\section*{Anisotropic crystal cantilever: effective modulus and bend--twist coupling}

A crystal beam with free side faces bends with the modulus $1/S'_{11}$, where $S'_{11}$ is the compliance along its own axis. The same bending moment twists the beam if $S'_{16}\neq 0$. If the beam is held so that it bends into a cylinder, a different modulus applies. This page derives the three results, specialises them to cubic crystals and evaluates them for silicon beams on a (001) wafer.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The crystal is homogeneous and linearly elastic, and strains and rotations are small. There are no body forces and no residual stress.
\item The crystal is mechanically stable: its elastic energy is positive for every nonzero strain. Hence $S'_{11}>0$ and $S'_{22}>0$ in every orientation.
\item The beam axes are right-handed: $x$ along the length, $y$ along the width, $z$ along the thickness. The beam fills $0\le x\le L$, $|y|\le b/2$, $|z|\le h/2$.
\item The displacements along $x,y,z$ are $u,v,w$. The symbols $w_{xx}$, $w_{xy}$, $w_{yy}$ are second derivatives of $w$ on the middle plane $z=0$.
\item Voigt notation is used with engineering shear strains, for example $\gamma_{xy}=\partial u/\partial y+\partial v/\partial x=2\varepsilon_{xy}$. The index order is $1=xx$, $2=yy$, $3=zz$, $4=yz$, $5=xz$, $6=xy$.
\item Primed compliances $S'_{ij}$ refer to the beam axes, unprimed ones $S_{ij}$ to the cube axes.
\end{itemize}

\subsection*{2. Pure bending of a free beam}

\textbf{Stress.} Let the end faces carry a normal traction that is linear in $z$, and let all other faces be free. Try the stress field
\begin{equation}
\sigma_{xx}=p\,z,\qquad \text{all other components zero},
\label{stress}
\end{equation}
with a constant $p$. Equilibrium holds because $\partial\sigma_{xx}/\partial x=0$ and no other component exists. The faces $y=\pm b/2$ and $z=\pm h/2$ are free of traction, because their tractions contain $\sigma_{xx}$ nowhere.

\textbf{Moment.} The resultant normal force vanishes, since $z$ is odd over the section. The bending moment is
\begin{equation}
M=\int_{-b/2}^{b/2}\!\int_{-h/2}^{h/2} z\,\sigma_{xx}\,dz\,dy=p\,I,\qquad I=\frac{b\,h^3}{12}.
\label{moment}
\end{equation}
There is no torque about $x$, because $\sigma_{xy}=\sigma_{xz}=0$.

\textbf{Strain.} Hooke's law with the single stress (\ref{stress}) gives
\begin{equation}
\begin{aligned}
\varepsilon_{xx}&=S'_{11}pz, & \varepsilon_{yy}&=S'_{12}pz, & \varepsilon_{zz}&=S'_{13}pz,\\
\gamma_{yz}&=S'_{14}pz, & \gamma_{xz}&=S'_{15}pz, & \gamma_{xy}&=S'_{16}pz.
\end{aligned}
\label{strain}
\end{equation}

\textbf{Displacement.} These strains are linear in the coordinates, so their second derivatives vanish and the compatibility conditions hold. A displacement field that produces them is
\begin{equation}
\begin{aligned}
u&=p\left(S'_{11}xz+\tfrac12 S'_{16}yz+\tfrac12 S'_{15}z^2\right),\\
v&=p\left(S'_{12}yz+\tfrac12 S'_{16}xz+\tfrac12 S'_{14}z^2\right),\\
w&=-\tfrac{p}{2}\left(S'_{11}x^2+S'_{12}y^2+S'_{16}xy-S'_{13}z^2\right).
\end{aligned}
\label{disp}
\end{equation}
Differentiation confirms it. The normal strains follow at once from $\partial u/\partial x$, $\partial v/\partial y$ and $\partial w/\partial z$. For the shears,
\begin{equation}
\begin{aligned}
\frac{\partial u}{\partial y}+\frac{\partial v}{\partial x}&=\tfrac12S'_{16}pz+\tfrac12S'_{16}pz=S'_{16}pz,\\
\frac{\partial u}{\partial z}+\frac{\partial w}{\partial x}&=p\left(S'_{11}x+\tfrac12S'_{16}y+S'_{15}z\right)-p\left(S'_{11}x+\tfrac12S'_{16}y\right)=S'_{15}pz,\\
\frac{\partial v}{\partial z}+\frac{\partial w}{\partial y}&=p\left(S'_{12}y+\tfrac12S'_{16}x+S'_{14}z\right)-p\left(S'_{12}y+\tfrac12S'_{16}x\right)=S'_{14}pz.
\end{aligned}
\end{equation}
For a stable linear elastic body, prescribed tractions fix the displacement up to a rigid motion (Kirchhoff's uniqueness theorem). A small rigid motion adds terms linear in the coordinates to $w$, so the second derivatives below are unique.

\textbf{Modulus.} On the middle plane, (\ref{disp}) gives
\begin{equation}
w_{xx}=-pS'_{11},\qquad w_{yy}=-pS'_{12},\qquad w_{xy}=-\tfrac12pS'_{16}.
\label{curv}
\end{equation}
Eliminating $p$ with (\ref{moment}),
\begin{equation}
M=-E\,I\,w_{xx},\qquad E=\frac{1}{S'_{11}}.
\label{E}
\end{equation}
The minus sign expresses the convention that a positive $M$ stretches the side $z>0$.

\textbf{Twist and transverse curvature.} The ratios of the curvatures are
\begin{equation}
r\equiv\frac{2w_{xy}}{w_{xx}}=\frac{S'_{16}}{S'_{11}},\qquad
\frac{w_{yy}}{w_{xx}}=\frac{S'_{12}}{S'_{11}}=-\nu .
\label{ratio}
\end{equation}
Here $\nu$ is Poisson's ratio for stretching along $x$ and contraction along $y$. The factor 2 in $r$ belongs to the engineering shear strain. The derivation put no condition on $b/h$: what it needs is free side faces and end tractions of the form (\ref{stress}).

\subsection*{3. Bending into a cylinder}

Now let the strip be held so that it cannot curve across its width or twist: $w_{yy}=0$ and $w_{xy}=0$. The faces $z=\pm h/2$ stay free. Assume that the strip is orthotropic in the beam axes, so that normal stresses cause no shear strains: $S'_{ij}=0$ for $i=1,2,3$ and $j=4,5,6$.

Holding the strip flat across its width requires a second stress. Take
\begin{equation}
\sigma_{xx}=pz,\qquad \sigma_{yy}=qz,\qquad\text{all other components zero}.
\end{equation}
Equilibrium holds, since neither stress varies along its own direction. The condition of no strain across the width fixes $q$:
\begin{equation}
0=\varepsilon_{yy}=(S'_{12}p+S'_{22}q)z\quad\Longrightarrow\quad q=-\frac{S'_{12}}{S'_{22}}\,p .
\end{equation}
The strain along the length is then
\begin{equation}
\varepsilon_{xx}=(S'_{11}p+S'_{12}q)z=Kz,\qquad K=p\left(S'_{11}-\frac{S'^2_{12}}{S'_{22}}\right).
\end{equation}
The displacement
\begin{equation}
u=Kxz,\qquad v=0,\qquad w=-\tfrac12Kx^2+\tfrac12(S'_{13}p+S'_{23}q)z^2
\end{equation}
yields these strains and no shear: $\partial u/\partial z+\partial w/\partial x=Kx-Kx=0$, and the other two shears contain only vanishing derivatives. It is a cylinder with $w_{xx}=-K$. Since $M=pI$ as before,
\begin{equation}
M=-E_{\rm cyl}\,I\,w_{xx},\qquad E_{\rm cyl}=\frac{1}{S'_{11}-S'^2_{12}/S'_{22}} .
\label{Ecyl}
\end{equation}
The holder must supply the tractions $\pm qz$ on the faces $y=\pm b/2$, that is, a moment $qh^3/12$ per unit length. Stability makes the denominator positive, and the subtracted term is not negative, so $E_{\rm cyl}\ge E$. If $S'_{22}=S'_{11}$, then $E_{\rm cyl}=E/(1-\nu^2)$.

\subsection*{4. Cubic compliance in a rotated frame}

A cubic crystal has three independent compliances. In the cube axes, the nonzero tensor components are $s_{iiii}=S_{11}$, $s_{iijj}=S_{12}$ and $s_{ijij}=S_{44}/4$ for $i\ne j$, together with those related by $s_{ijkl}=s_{jikl}=s_{ijlk}=s_{klij}$. The factor $1/4$ arises because each engineering shear pair contributes a factor 2. All components are contained in
\begin{equation}
s_{ijkl}=S_{12}\,\delta_{ij}\delta_{kl}+\frac{S_{44}}4\left(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\right)+J\sum_{m=1}^{3}\delta_{im}\delta_{jm}\delta_{km}\delta_{lm},
\label{tensor}
\end{equation}
\begin{equation}
J=S_{11}-S_{12}-\tfrac12S_{44}.
\end{equation}
To check, set all indices equal: the sum is $S_{12}+S_{44}/2+J=S_{11}$. For $iijj$ with $i\neq j$ the first term alone remains, and for $ijij$ the second term alone gives $S_{44}/4$. Any component in which an index value occurs an odd number of times vanishes.

Let $\mathbf a$ and $\mathbf b$ be unit vectors along $x$ and $y$, with components $a_m,b_m$ in the cube axes. Contracting (\ref{tensor}) with them and using $\mathbf a\cdot\mathbf b=0$ gives
\begin{equation}
\begin{aligned}
S'_{11}&=S_{12}+\tfrac12S_{44}+J\sum_m a_m^4,\\
S'_{12}&=S_{12}+J\sum_m a_m^2b_m^2,\\
S'_{16}&=2J\sum_m a_m^3b_m .
\end{aligned}
\label{contr}
\end{equation}
The 2 in the last line converts $\varepsilon_{xy}$ to $\gamma_{xy}$. With $\mathbf a=(l,m,n)$, squaring $l^2+m^2+n^2=1$ gives $l^4+m^4+n^4=1-2(l^2m^2+m^2n^2+n^2l^2)$. Therefore
\begin{equation}
\frac1E=S_{11}-2\left(S_{11}-S_{12}-\tfrac12S_{44}\right)\left(l^2m^2+m^2n^2+n^2l^2\right).
\label{cubicE}
\end{equation}
If $J=0$, the direction drops out of (\ref{cubicE}) and $S'_{16}=0$: the crystal is elastically isotropic and the beam does not twist.

\subsection*{5. Beams on a (001) wafer}

Let $z$ be $[001]$ and let the beam make the angle $\phi$ with $[100]$, counted towards $[010]$. Then
\begin{equation}
\mathbf a=(\cos\phi,\sin\phi,0),\qquad \mathbf b=(-\sin\phi,\cos\phi,0).
\end{equation}
The sums in (\ref{contr}) become
\begin{equation}
\begin{aligned}
\sum_m a_m^4&=1-\tfrac12\sin^22\phi,\qquad
\sum_m a_m^2b_m^2=\tfrac12\sin^22\phi,\\
\sum_m a_m^3b_m&=-\sin\phi\cos\phi\,(\cos^2\phi-\sin^2\phi)=-\tfrac14\sin4\phi,
\end{aligned}
\end{equation}
and the compliances are
\begin{equation}
\begin{aligned}
S'_{11}&=S'_{22}=S_{11}-\tfrac J2\sin^22\phi,\\
S'_{12}&=S_{12}+\tfrac J2\sin^22\phi,\\
S'_{16}&=-\tfrac J2\sin4\phi .
\end{aligned}
\label{wafer}
\end{equation}
The equality $S'_{22}=S'_{11}$ holds because $\mathbf b$ is $\mathbf a$ turned by a right angle, which leaves $\sin^22\phi$ unchanged. The coupling is
\begin{equation}
r(\phi)=-\frac{\tfrac J2\sin4\phi}{S_{11}-\tfrac J2\sin^22\phi}.
\label{r}
\end{equation}

\textbf{The two main directions.} For $[100]$, $\phi=0$, and for $[110]$, $\phi=\pi/4$. In both cases $\sin4\phi=0$, so these beams bend without twisting. Their moduli follow from
\begin{equation}
\frac1{E_{100}}=S_{11},\qquad \frac1{E_{110}}=S_{11}-\frac J2 .
\label{two}
\end{equation}
Both strips are orthotropic. The same contraction gives $S'_{26}=2J\sum_m a_mb_m^3=\tfrac J2\sin4\phi=0$. The other normal--shear compliances mix $[001]$ with an in-plane vector, or are $S'_{36}$; their sums vanish because no cube axis has a component along both. Equation (\ref{Ecyl}) therefore applies to both directions.

\textbf{The largest coupling.} Put $\psi=4\phi$ and $\sin^22\phi=(1-\cos\psi)/2$ in (\ref{r}):
\begin{equation}
r=-\frac{2J\sin\psi}{A+J\cos\psi},\qquad A=4S_{11}-J .
\end{equation}
By (\ref{two}), $A+J=4/E_{100}>0$ and $A-J=4/E_{110}>0$, so $A>|J|$ and the denominator never vanishes. The derivative of $\sin\psi/(A+J\cos\psi)$ has the numerator
\begin{equation}
\cos\psi\,(A+J\cos\psi)+J\sin^2\psi=A\cos\psi+J .
\end{equation}
Between $\psi=0$ and $\psi=\pi$ it has one zero, at $\cos\psi=-J/A$. As $r$ vanishes at both ends, $|r|$ is largest there. Inserting $\sin\psi=\sqrt{1-J^2/A^2}$ gives $|r|_{\max}=2|J|/\sqrt{A^2-J^2}$. With $J=2(1/E_{100}-1/E_{110})$ and $A=2(1/E_{100}+1/E_{110})$, this becomes
\begin{equation}
|r|_{\max}=\frac{|E_{110}-E_{100}|}{\sqrt{E_{100}E_{110}}},\qquad
\cos4\phi^*=-\frac{E_{110}-E_{100}}{E_{110}+E_{100}} .
\label{rmax}
\end{equation}
The two bending moduli thus determine the strongest twist in the wafer plane and its direction.

\subsection*{6. A second route to the cylindrical modulus}

The stiffnesses $C_{ij}$ give $E_{\rm cyl}$ without inverting a matrix. Consider a layer with $\varepsilon_{xx}=e$ in the beam axes, no other in-plane strain, and $\sigma_{zz}=0$. In the cube axes, the condition $\sigma_{zz}=C_{12}e+C_{11}\varepsilon_{zz}=0$ holds for both beam directions, because the in-plane normal strains add up to $e$. Hence $\varepsilon_{zz}=-(C_{12}/C_{11})e$.

For $[100]$, $\sigma_{xx}=C_{11}e+C_{12}\varepsilon_{zz}$. For $[110]$, the cube-axis strains are $e/2$ along $[100]$, $e/2$ along $[010]$ and an engineering shear $e$. The stress along the beam is the mean of the two in-plane normal stresses plus the shear stress $C_{44}e$. The results are
\begin{equation}
E_{\rm cyl}^{100}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad
E_{\rm cyl}^{110}=\frac{C_{11}+C_{12}}2+C_{44}-\frac{C_{12}^2}{C_{11}} .
\label{second}
\end{equation}

\subsection*{7. Cantilever with a force at its tip}

Clamp the beam at $x=0$ and apply a force $P$ along $+z$ at $x=L$, on the centre line $y=0$. Two further premises are needed. Each cross-section takes the curvature and twist rate that pure bending gives for the local moment; strains due to the shear force are left out. The clamp imposes $w=\partial w/\partial x=\partial w/\partial y=0$ at the centre of the section $x=0$ and leaves its in-plane strains free.

Moment balance about $y$ for the piece between $x$ and $L$ reads $-M-P(L-x)=0$. With (\ref{E}),
\begin{equation}
w_{xx}=\frac{P(L-x)}{EI} .
\end{equation}
Integrating once and twice from the clamp gives the tip slope and the tip deflection:
\begin{equation}
\left.\frac{\partial w}{\partial x}\right|_L=\frac{PL^2}{2EI},\qquad
d=\frac{PL^3}{3EI},\qquad
k=\frac Pd=\frac{E\,b\,h^3}{4L^3} .
\label{k}
\end{equation}
The twist angle is $\theta=\partial w/\partial y$ on the centre line. Its rate is $w_{xy}=\tfrac r2w_{xx}$ by (\ref{ratio}). Both $\theta$ and the slope start from zero at the clamp, so
\begin{equation}
\theta(L)=\frac r2\left.\frac{\partial w}{\partial x}\right|_L=\frac{3\,r\,d}{4L} .
\label{theta}
\end{equation}

\subsection*{8. Numbers: silicon beams on a (001) wafer}

The compiled stiffnesses of silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They satisfy the cubic stability conditions $C_{11}>|C_{12}|$, $C_{11}+2C_{12}>0$ and $C_{44}>0$. Inverting the cubic stiffness matrix gives
\begin{equation}
\begin{aligned}
S_{11}&=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\\
S_{12}&=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{44}=\frac1{C_{44}} .
\end{aligned}
\end{equation}
The values are $S_{11}=$ 0.00769 GPa$^{-1}$, $S_{12}=$ −0.00214 GPa$^{-1}$, $S_{44}=$ 0.0126 GPa$^{-1}$ and $J=$ 0.00354 GPa$^{-1}$.

Take cantilevers of length 200 µm, width 20 µm and thickness 2 µm. Equations (\ref{two}), (\ref{ratio}), (\ref{Ecyl}) and (\ref{k}) give:

\begin{tabular}{lcc}
 & $[100]$ & $[110]$\\
\hline
$E$ (GPa) & 130 & 169\\
$\nu$ & 0.279 & 0.0625\\
$E_{\rm cyl}$ (GPa) & 141 & 170\\
$k$ (N/m), free sides & 0.650 & 0.845\\
$r$ & 0 & 0
\end{tabular}

Since $J>0$, the $[110]$ beam is the stiffer one, by a factor of 1.30. Neither beam twists. Between the two directions, (\ref{rmax}) puts the strongest coupling at $\phi^*=$ 24.4 degrees from $[100]$, with $|r|=$ 0.263. By (\ref{r}), the sign of $r$ is negative there. For a tip deflection of 1 µm, a beam in that direction has a tip slope of 0.00750 rad and, by (\ref{theta}), twists by 9.85 × 10⁻⁴ rad in magnitude.

Equation (\ref{r}) for the coupling is plotted here against the beam angle from $[100]$ to $[010]$, with the silicon compliances above held fixed. The coupling vanishes along $[100]$, $[110]$ and $[010]$ and changes sign at $[110]$. Its negative extreme, at $\phi^*=$ 24.4 degrees, lies slightly closer to $[110]$ than to $[100]$.

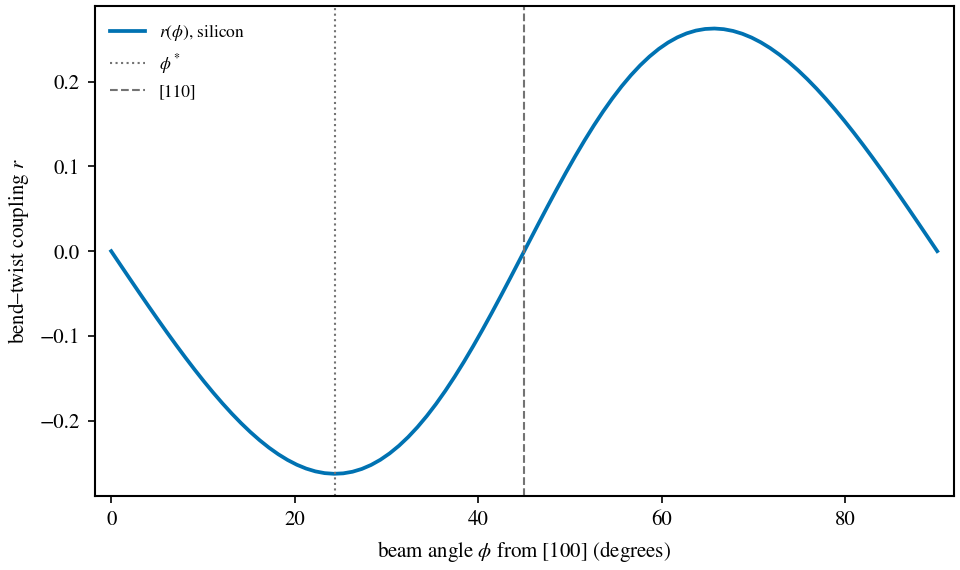

